# Smearing error of a metal and its response to changed conditions

When the occupations of a metal are smeared over a width $\sigma$, the free energy $F$ differs from the zero-width energy $E_0$. We start from a model of fcc Al with a Gaussian width of 0.3 eV and change one condition at a time. Which way and how far does $F-E_0$ move, and how much of it survives extrapolation to zero width?

## Premises and conventions

- Energies and electron numbers are per atom. The electrons are independent and their number $Z$ is fixed.
- The density of states $g(\varepsilon)$ counts both spins and does not depend on $\sigma$. It vanishes below some energy and grows at most as a power.
- Around the zero-width Fermi energy $E_F$, $g$ is smooth over an interval much wider than $\sigma$. We write $g_F=g(E_F)>0$, and $g_F'$, $g_F''$ for its energy derivatives there.
- The smearing kernel $d(x)$ is even, integrates to 1 and decays at least exponentially. Its moments are $c_k=\int x^k d(x)\,dx$.

With chemical potential $\mu$ and $x=(\varepsilon-\mu)/\sigma$, the occupation and the dimensionless entropy of a state are defined as

$$f(x)=\int_x^\infty d(t)\,dt,\qquad s(x)=\int_x^\infty t\,d(t)\,dt .$$

The totals are

$$Z=\int g f\,d\varepsilon,\quad E=\int \varepsilon\, g f\,d\varepsilon,\quad S=\int g\, s\,d\varepsilon,\quad F=E-\sigma S. \tag{1}$$

Three kernels are used below.

| Kernel | $d(x)$ | $c_2$ | $c_4$ |
|---|---|---|---|
| Gaussian | $e^{-x^2}/\sqrt\pi$ | $1/2$ | $3/4$ |
| Fermi–Dirac | $1/[4\cosh^2(x/2)]$ | $\pi^2/3$ | $7\pi^4/15$ |
| Methfessel–Paxton, order 1 | $(3/2-x^2)\,e^{-x^2}/\sqrt\pi$ | $0$ | $-3/4$ |

## The result behind the predictions

### Expansion of the free energy

The grand potential is $\Omega_\sigma=F-\mu Z=\sigma\int g\,(xf-s)\,d\varepsilon$. Because $xf-s=\int_x^\infty (x-t)\,d(t)\,dt$, exchanging the integrations turns it into an average of the zero-width grand potential:

$$\Omega_\sigma(\mu)=\int d(t)\,\Omega_0(\mu+\sigma t)\,dt,\qquad \Omega_0(\mu)=\int_{-\infty}^{\mu}(\varepsilon-\mu)\,g\,d\varepsilon. \tag{2}$$

Expand in $\sigma t$. Odd moments vanish and $\Omega_0''=-g$, so

$$\Omega_\sigma(\mu)=\Omega_0(\mu)-\frac{c_2}{2}g(\mu)\,\sigma^2-\frac{c_4}{24}g''(\mu)\,\sigma^4+O(\sigma^6). \tag{3}$$

The condition on the electron number reads $\partial\Omega_\sigma/\partial\mu=-Z$, which makes $F$ the stationary value of $\Omega_\sigma+\mu Z$. For $\mu=E_F+\delta$ with $\delta$ of order $\sigma^2$,

$$\Omega_\sigma+\mu Z=E_0-\frac{g_F}{2}\delta^2-\frac{c_2}{2}(g_F+g_F'\delta)\,\sigma^2-\frac{c_4}{24}g_F''\sigma^4+O(\sigma^6).$$

This is stationary at $\delta=-c_2\sigma^2g_F'/(2g_F)$. The smearing error is therefore

$$\Delta F\equiv F-E_0=-\frac{c_2}{2}g_F\sigma^2+B\sigma^4+O(\sigma^6),\qquad B=\frac{c_2^2\,g_F'^2}{8g_F}-\frac{c_4\,g_F''}{24}. \tag{4}$$

For a non-negative kernel the sign also follows without expansion. Since $\Omega_0$ is concave, Jensen's inequality applied to (2) gives $\Omega_\sigma\le\Omega_0$. Then $\Omega_\sigma$ is concave too, so $F$ and $E_0$ are the maxima over $\mu$ of $\Omega_\sigma+\mu Z$ and $\Omega_0+\mu Z$. Hence $F\le E_0$.

### Extrapolation to zero width

At fixed $\mu$, the derivative of $\sigma(xf-s)$ with respect to $\sigma$ is $-s$. Stationarity removes the contribution from the change of $\mu$, so $dF/d\sigma=-S$ and $E=F-\sigma\,dF/d\sigma$. A term $A\sigma^p$ in $F$ thus appears in $E$ as $(1-p)A\sigma^p$. In the combination

$$\tilde E_n=\frac{(n-1)F+E}{n}\quad\text{it appears as}\quad\Bigl(1-\frac pn\Bigr)A\sigma^p. \tag{5}$$

Choosing $n$ equal to the leading exponent cancels the leading error. For $c_2\neq0$ that exponent is 2: to leading order $F$ and $E$ lie equally far from $E_0$ on opposite sides. Their mean leaves the residual

$$R\equiv\frac{E+F}{2}-E_0=-B\sigma^4+O(\sigma^6). \tag{6}$$

## The reference case

We represent Al by free electrons of mass $m_e$, with an assumed $Z$ of 3 electrons per atom and an assumed fcc lattice parameter $a$ of 4.0 Å. All results below belong to this model. With the volume per atom $V=a^3/4$,

$$E_F=\frac{\hbar^2}{2m_e}\Bigl(\frac{3\pi^2Z}{V}\Bigr)^{2/3},\qquad g=g_F\sqrt{\frac{\varepsilon}{E_F}},\qquad g_F=\frac{3Z}{2E_F}. \tag{7}$$

This gives a Fermi energy of 11.9 eV, a $g_F$ of 0.377 states per eV and atom, and a ratio $\sigma/E_F$ of 0.0251. Inserting $g_F'=g_F/(2E_F)$ and $g_F''=-g_F/(4E_F^2)$ into (4) gives

$$B=\frac{(3c_2^2+c_4)\,g_F}{96E_F^2}. \tag{8}$$

For the Gaussian, the leading terms are

$$\Delta F=-\frac{g_F\sigma^2}{4},\qquad R=-\frac{g_F\sigma^4}{64E_F^2}. \tag{9}$$

At the reference width, $\Delta F$ is −8.476 meV and $R$ is −3.34 × 10⁻⁴ meV.

Below, *predicted* means the leading terms of the expansion. *Direct* means that the first of equations (1) is solved numerically for $\mu$, and $E$ and $S$ are then integrated without expanding in $\sigma$.

## Change 1: halve the width

**Reasoning.** The error is negative and quadratic in $\sigma$, so it shrinks to a quarter. $F$ rises by three quarters of the magnitude of the reference error, which is 6.36 meV. $E$ approaches $E_0$ from above and falls by the same amount to leading order. These movements cancel in the mean, whose quartic residual shrinks by a factor of 16.

**Calculation.** At a width of 0.150 eV, the direct $F$ rises by 6.36 meV and the direct $E$ falls by 6.36 meV. The error $\Delta F$ is divided by 4.00 and the residual by 16.0.

## Change 2: use Fermi–Dirac smearing at the same width

**Reasoning.** The kernel enters the leading error through $c_2$, which grows from $1/2$ to $\pi^2/3$. So $F$ moves down, and its error is multiplied by $2\pi^2/3$, or 6.58. The exponent is still 2, and $(E+F)/2$ remains the combination that cancels it. In (8), $3c_2^2+c_4$ grows from $3/2$ to $4\pi^4/5$. The residual stays negative and is multiplied by $8\pi^4/15$, or 52.0.

**Calculation.** The direct error is −55.8 meV, which is 6.58 times the reference value. The direct residual is 52.1 times its reference value.

By (4), two kernels give the same leading error when they have the same non-zero $c_2\sigma^2$. The Fermi–Dirac width that matches our Gaussian is thus $\sigma\sqrt{3/(2\pi^2)}$, or 0.117 eV. Since this kernel gives $f=1/(1+e^x)$, its width is $k_BT$, and the matching electron temperature is 1360 K.

## Change 3: use Methfessel–Paxton smearing at the same width

**Reasoning.** A Methfessel–Paxton kernel of order $N$ is constructed so that $c_2,\dots,c_{2N}$ vanish. The first correction in the series (3) is then proportional to $\sigma^{2N+2}$, with the $2N$-th derivative of $g$ in its coefficient. For $N=1$, equation (4) becomes $\Delta F=g_F''\sigma^4/32$ to leading order.

This kernel is negative for $x^2>3/2$, so the argument for $F\le E_0$ does not apply, and the curvature of $g$ sets the sign. The square-root density of states is concave, which gives

$$\Delta F=-\frac{g_F\sigma^4}{128E_F^2}. \tag{10}$$

The error stays negative and is multiplied by $\sigma^2/(32E_F^2)$, or 1.97 × 10⁻⁵, relative to the Gaussian case.

The extrapolation has to change with the kernel. With $p=4$ and $n=2$, the factor in (5) is $-1$: the mean $(E+F)/2$ reverses the sign of the error and keeps its size. Cancellation requires $n=4$, that is $\tilde E_4=(3F+E)/4$.

**Calculation.** The direct $\Delta F$ is −1.67 × 10⁻⁴ meV, and $E-E_0$ is 5.02 × 10⁻⁴ meV, in the predicted ratio of $1$ to $-3$. The mean of $E$ and $F$ misses $E_0$ by 1.67 × 10⁻⁴ meV. The combination $\tilde E_4$ misses it by less than a thousandth of the error of $F$.

## Change 4: compress the lattice

Reduce $a$ by 2 % at fixed $Z$ and $\sigma$.

**Reasoning.** By (7), $E_F\propto a^{-2}$ and $g_F\propto a^2$. Compression spreads the same electrons over a wider band and leaves fewer states within $\sigma$ of the Fermi energy. The magnitude of $\Delta F$ should fall by 3.96 %.

An error that varies with geometry enters the derivatives of $F$. For a parameter $\lambda$ on which $g$ depends smoothly, (4) gives the leading error of the $k$-th derivative as $-(c_2/2)\,\sigma^2\,d^kg_F/d\lambda^k$, taken at fixed $Z$. Here $\Delta F\propto V^{2/3}$, so the Gaussian errors of the pressure and of the bulk modulus at fixed volume are

$$\Delta P=-\frac{\partial\,\Delta F}{\partial V}=\frac{1}{6}\,\frac{g_F\sigma^2}{V},\qquad \Delta K=V\frac{\partial^2\Delta F}{\partial V^2}=\frac{\Delta P}{3}. \tag{11}$$

Both are positive. Smearing lowers $F$ more at larger volume, so it pushes the lattice outward.

**Calculation.** The direct error in the compressed cell is −8.140 meV, a fall in magnitude of 3.96 %. At the reference volume, (11) gives a $\Delta P$ of 0.0566 GPa and a $\Delta K$ of 0.0189 GPa. For a direct value, integrate $\Omega_\sigma$ by parts with $g\propto V\sqrt\varepsilon$ to obtain $P=-\Omega_\sigma/V=\frac{2}{3}\,E/V$. The direct $E-E_0$ then gives a pressure error of 0.0566 GPa.

To turn this pressure into a strain, add a binding energy that is independent of $\sigma$ and puts the minimum of the zero-width total energy at the reference volume, with bulk modulus $K$. We set $K=(C_{11}+2C_{12})/3$, using the compiled room-temperature values for Al listed by Blaschke, 106.75 GPa for $C_{11}$ and 60.41 GPa for $C_{12}$. Then $K$ is 75.9 GPa. To first order in $\sigma^2$, minimising the total free energy expands the model lattice by $\delta a/a=\frac{1}{3}\,\Delta P/K$, which is 2.49 × 10⁻⁴.

Minimising with $(E+F)/2$ in place of $F$ leaves the pressure error $-2R/V$, because (7) and (9) give $R\propto V^2$. The strain is then multiplied by $3\sigma^2/(16E_F^2)$, or 1.18 × 10⁻⁴.

## Change 5: put a flat band at the Fermi energy

Add $w$ states per atom at the single energy $E_F$, together with $w/2$ electrons, with an assumed $w$ of 0.02. At zero width the level is half filled, $E_F$ is unchanged, and $E_0$ gains $wE_F/2$. The smoothness premise now holds for the background, and the level is treated separately.

**Reasoning.** At $\mu=E_F$ the level has occupation $f(0)=1/2$ at any width, so smearing leaves its energy unchanged. It does carry the entropy $w\,s(0)=w/(2\sqrt\pi)$, which lowers $F$ by a term linear in $\sigma$. The level also adds to $\partial Z/\partial\mu$ and so reduces the shift of $\mu$, whose effect on $F$ remains of order $\sigma^4$ or higher. With $p=1$ and $n=2$ the factor in (5) is $1/2$, so half of the new term survives extrapolation:

$$\Delta F=-\frac{w\sigma}{2\sqrt\pi}-\frac{g_F\sigma^2}{4}+O(\sigma^4),\qquad R=-\frac{w\sigma}{4\sqrt\pi}+O(\sigma^4). \tag{12}$$

No single $n$ cancels both the linear and the quadratic term. The linear term of $\Delta F$ is the larger one below the width $2w/(\sqrt\pi\,g_F)$, which is 0.0599 eV.

**Calculation.** The direct $\Delta F$ is −10.17 meV, larger in magnitude than the reference error by 20.0 %. The direct residual is −0.847 meV, more than a thousand times the reference residual.

Compared with the smooth model, the model with the flat band gains little from extrapolation, as the predicted $|\Delta F|$ and $|R|$ from (9) and (12) show when plotted against the Gaussian width at fixed $a$ of 4.0 Å and $w$ of 0.02. On the logarithmic axes, taking the mean of $E$ and $F$ steepens the slope of the smooth model from 2 to 4 and lowers its error by orders of magnitude. With the flat band the residual has slope 1, and well below the marked width of 0.0599 eV it approaches half of $\Delta F$.

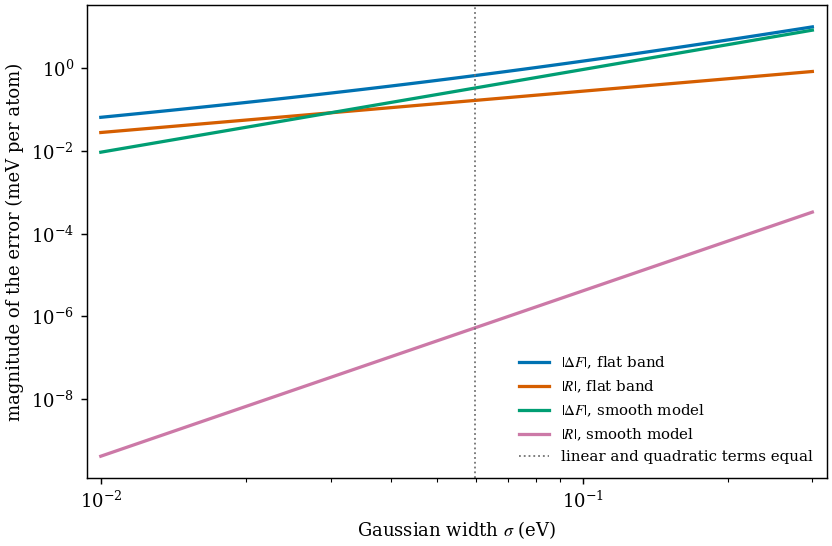

The changed exponent can be detected without knowing $E_0$. A single term $A\sigma^p$ gives $E-F=-pA\sigma^p$, so values at two widths define

$$n_{\rm eff}=\log_2\frac{(E-F)_\sigma}{(E-F)_{\sigma/2}},$$

which equals $p$ for a pure power. The direct values for the smooth model give 2.00. With the flat band, (12) gives 1.87, between the exponents of its two terms.

## Predictions against direct values

Entries are in meV per atom, and $R$ refers to $(E+F)/2$ in every row. Each prediction agrees with its direct value to within one percent.

| Case | $\Delta F$, predicted | $\Delta F$, direct | $R$, predicted | $R$, direct |
|---|---|---|---|---|
| Reference | −8.476 | −8.476 | −3.34 × 10⁻⁴ | −3.34 × 10⁻⁴ |
| Half the width | −2.119 | −2.119 | −2.09 × 10⁻⁵ | −2.09 × 10⁻⁵ |
| Fermi–Dirac | −55.77 | −55.75 | −0.0174 | −0.0174 |
| Methfessel–Paxton, order 1 | −1.67 × 10⁻⁴ | −1.67 × 10⁻⁴ | 1.67 × 10⁻⁴ | 1.67 × 10⁻⁴ |
| Compressed lattice | −8.140 | −8.140 | −2.96 × 10⁻⁴ | −2.96 × 10⁻⁴ |
| Flat band at $E_F$ | −10.17 | −10.17 | −0.846 | −0.847 |